# A flat line is not yet an answer

In a model of stainless steel nitrided at 400 °C, each metal atom comes with $c$ nitrogen atoms, some mobile ($m$) and the rest trapped at chromium. There are $S=0.19$ traps per metal atom, half of them full at $m=K=0.00082$, a value that follows from an assumed binding energy. To find $m$, guess 0.05 and repeat

$$m_{n+1}=c-\frac{S\,m_n}{m_n+K}.$$

The figure follows this at three depths. The isolated symbols on the right are the physical solutions, found directly from the equivalent quadratic equation.

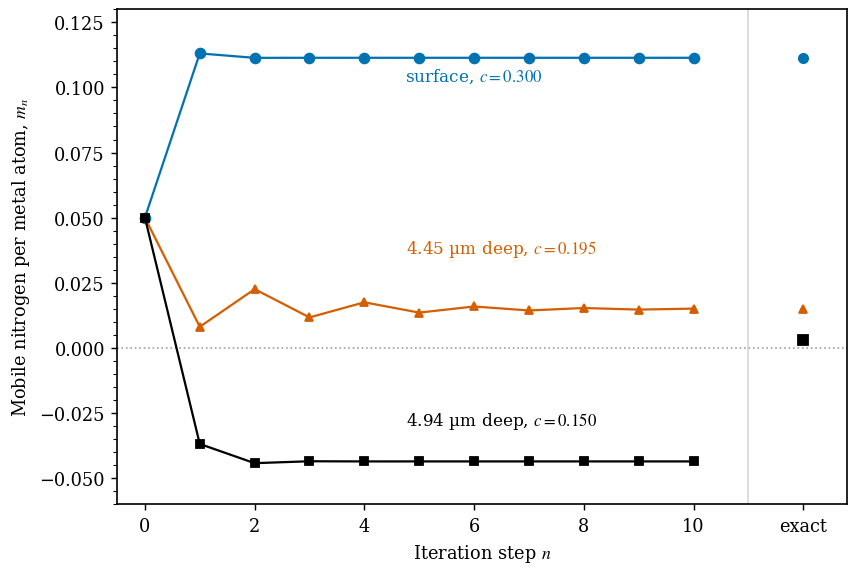

## Read the approach

Blue settles almost at once, while orange zigzags. An alternating approach means that the update overcorrects: too large an $m_n$ gives too small an $m_{n+1}$.

The shrinking swings tell you how strongly. From step 1 to 2 orange moves by about 0.0145, and from step 4 to 5 by about 0.004. That is a factor of 0.28 over three steps, or $0.28^{1/3}\approx0.65$ per step. Theory agrees: near a solution, each error is multiplied by the slope of the update,

$$-\frac{SK}{(m+K)^2},$$

which is about $-0.6$ at orange's solution, $m\approx0.015$.

## Then check the destination

Black looks as well converged as blue, yet it misses its square on the right. Its plateau, near $-0.044$, does solve the equation, but not the physical problem. Besides the negative mobile content, the trapped part would be $0.150+0.044=0.194$, more than the 0.19 traps can hold.

Would a better guess help? At the physical solution, $m\approx0.0028$, the slope is about $-12$. A small error there grows twelvefold per step, so even a very close guess is driven away. More steps can't cure this; a different method can, such as solving the quadratic and keeping the positive root.

So read such a plot twice: the approach shows whether the iteration settles, and an independent check shows whether it settled on the right solution.